Water diffusivity in steam-grown silica: limits and scaling

In silica that holds water mainly as hydroxyl, the effective diffusivity of the hydroxyl content is proportional to that content. A dry anneal therefore slows itself down as it removes water.

1. Conventions and premises

S is the number of OH groups per volume, C the number of H₂O molecules per volume, and W = C + S/2 the total water, counted as molecules. The reaction is

H₂O + Si–O–Si ⇌ 2 SiOH, with S² = K C at every point.

K has the unit of a concentration. The premises are:
- Only molecular water moves, with flux −D_w ∂C/∂x.
- Local equilibrium holds throughout.
- D_w and K are constant at the anneal temperature.

2. The effective diffusivity

Conservation of water reads ∂W/∂t = ∂/∂x (D_w ∂C/∂x). Since C is a function of W, the flux is −D_eff ∂W/∂x with D_eff = D_w dC/dW. From C = S²/K and W = S²/K + S/2,

D_eff = D_w (2S/K) / (1/2 + 2S/K) = D_w · 4S/(K + 4S).

For 4S ≪ K this becomes D_eff = 4 D_w S/K. In the same limit W = S/2, so the hydroxyl content obeys

∂S/∂t = ∂/∂x [(4 D_w S/K) ∂S/∂x].

The factor 4 belongs to S counted as OH groups. Written with W, the same dilute diffusivity is 8 D_w W/K.

3. Small and large hydroxyl content

Dimensional analysis allows only D_eff/D_w = F(S/K), because S and K share one unit. Section 2 supplies F, and its expansions are:
- S ≪ K/4: D_eff = (4 D_w S/K)(1 − 4S/K + …)
- S ≫ K/4: D_eff = D_w (1 − K/(4S) + …)
- Crossover: S = K/4, where D_eff = D_w/2.

To vary K at fixed total water, solve S²/K + S/2 = W for its positive root, S = (K/4)[√(1 + 16W/K) − 1]. Then

D_eff = D_w [1 − 1/√(1 + 16W/K)].

- Large K: D_eff = (8 D_w W/K)(1 − 12W/K + …)
- Small K: D_eff = D_w [1 − (1/4)√(K/W) + …]
- Crossover: K = 16W/3, which is the same point S = K/4.

4. A drying film

Take an oxide of fixed thickness L, with the gas at x = 0 and silicon at x = L. The dry gas holds S = 0 at the surface. The silicon interface is assumed to pass and consume no water. The film is dilute, 4S ≪ K.

The quantities S, S_i, K, D_w, x, t and L contain three independent dimensions (number, length, time), so four groups remain: S/S_i, x/L, S_i/K and D_w t/L². Here S_i is the interface content at t = 0. In the dilute equation D_w and K enter only as D_w/K, so the last two groups merge into their product, D_w S_i t/(K L²).

Try S = S_m(t) G(ξ) with ξ = x/L, G(0) = 0 and G(1) = 1. S_m is the content at the silicon interface. Because S ∂S/∂x = (1/2) ∂S²/∂x, the equation separates with a constant κ:

(G²)″ = −2κG
dS_m/dt = −(4κ D_w/(K L²)) S_m²

Put y = G². Multiplying y″ = −2κ√y by y′ and integrating, with y′ = 0 at y = 1, gives

y′ = √(8κ/3) √(1 − y^(3/2)).

Integrating across the film gives √(8κ/3) = ∫₀¹ dy/√(1 − y^(3/2)) = 2β/3, where β = B(2/3, 1/2) is the beta function. Hence

κ = β²/6 = 1.116.

The time equation integrates to a sum of reciprocals:

1/S_m(t) = 1/S_i + 4κ D_w t/(K L²).

This solution requires the starting profile S_i G(x/L), which is adopted here as the model's initial condition. Integrating (G²)″ = −2κG over the film gives the mean content, (2/β) S_m = 0.773 S_m.

5. Early and late regimes

Define θ = 4κ D_w S_i t/(K L²). Then S_m = S_i/(1 + θ), and
- θ ≪ 1: S_m = S_i (1 − θ + …). The film keeps its initial content to leading order.
- θ ≫ 1: S_m = [K L²/(4κ D_w t)] (1 − 1/θ + …). The leading term no longer contains S_i.

The crossover is θ = 1, where S_m = S_i/2. Solved for each parameter in turn, with the others held fixed, it lies at:
- time: t_c = K L²/(4κ D_w S_i); longer anneals are in the late regime
- thickness: L_c = √(4κ D_w S_i t/K); thinner films are in the late regime
- initial content: S_c = K L²/(4κ D_w t); wetter films are in the late regime
- molecular diffusivity: D_c = K L²/(4κ S_i t); faster diffusion leads to the late regime
- equilibrium constant: K_c = 4κ D_w S_i t/L²; smaller K leads to the late regime

In every case the dilute condition 4S_i ≪ K must also hold. It sets an upper limit on S_i and a lower limit on K.

Halving S_m from any value takes K L²/(4κ D_w S_m). Each successive halving therefore takes twice as long as the one before.

6. Numbers for a dry anneal at 900 °C

The following are assumed parameters of a model steam-grown oxide at this temperature:
- D_w = 10⁻⁸ cm²/s
- K = 10²² cm⁻³
- S_i = 5 × 10¹⁹ cm⁻³

The film is 1000 nm thick and the anneal lasts 1800 s.

Is the dilute form adequate? The ratio of the dilute to the full diffusivity is 1 + 4S/K. At S_i the dilute form is therefore too high by 2.0 percent, and this excess shrinks as S falls. The full expression gives D_eff = 1.96 × 10⁻¹⁰ cm²/s at S_i, and the dilute one gives 2.00 × 10⁻¹⁰ cm²/s. The crossover to D_w/2 would lie at S = 2.50 × 10²¹ cm⁻³.

Where does the anneal stand? The crossovers of section 5 are:
- t_c = 44.8 s
- L_c = 6.34 µm
- S_c = 1.25 × 10¹⁸ cm⁻³
- D_c = 2.49 × 10⁻¹⁰ cm²/s
- K_c = 4.02 × 10²³ cm⁻³

Here θ = 40.2, so the anneal ends in the late regime. The interface content has fallen to 1.21 × 10¹⁸ cm⁻³ and the mean content to 9.39 × 10¹⁷ cm⁻³. The leading late-time term alone gives S_c for the interface content, and the factor 1 − 1/θ lowers it to 1.21 × 10¹⁸ cm⁻³.

Films with different initial contents start on separate plateaus and approach the same late-time line, the wettest film first. The curves give the interface content S_m against anneal time for three values of S_i, with L = 1000 nm, D_w = 10⁻⁸ cm²/s and K = 10²² cm⁻³ held fixed. The vertical line marks t_c for the wettest film, the one treated here, where the late-time term alone equals S_i and S_m is half of it.

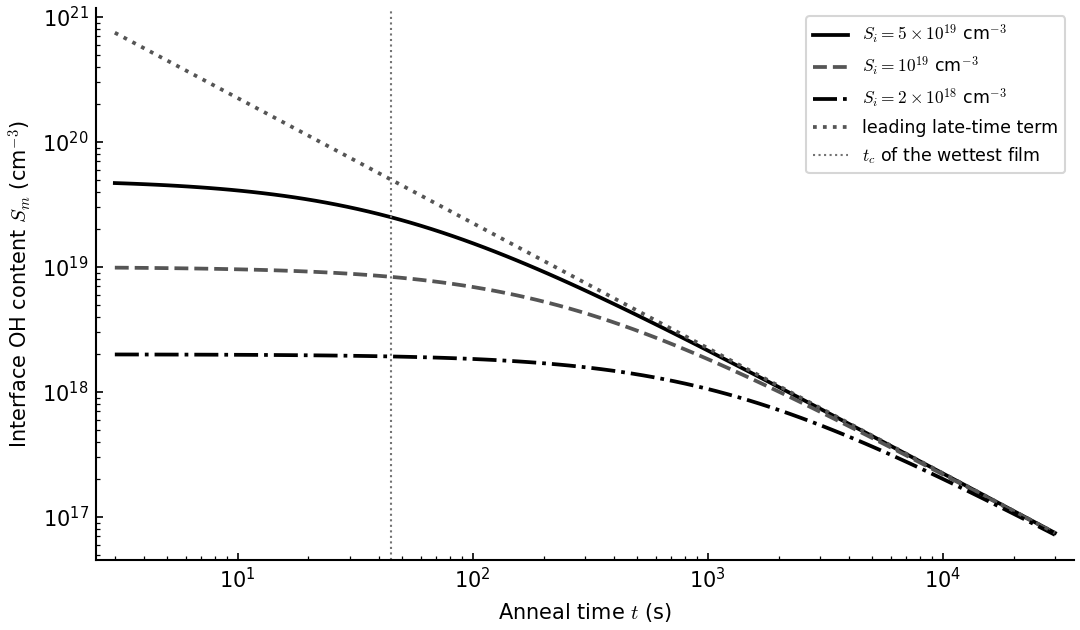

How long to reach a target? Solving the reciprocal law for time gives t = t_c (S_i/S_f − 1). For a target interface content S_f = 10¹⁸ cm⁻³ the model needs 2200 s. Halving that target afterwards takes a further 2240 s.

These times are results of the assumed parameters. For other values of D_w and K within the dilute condition, they scale as K/D_w; for another thickness, as L².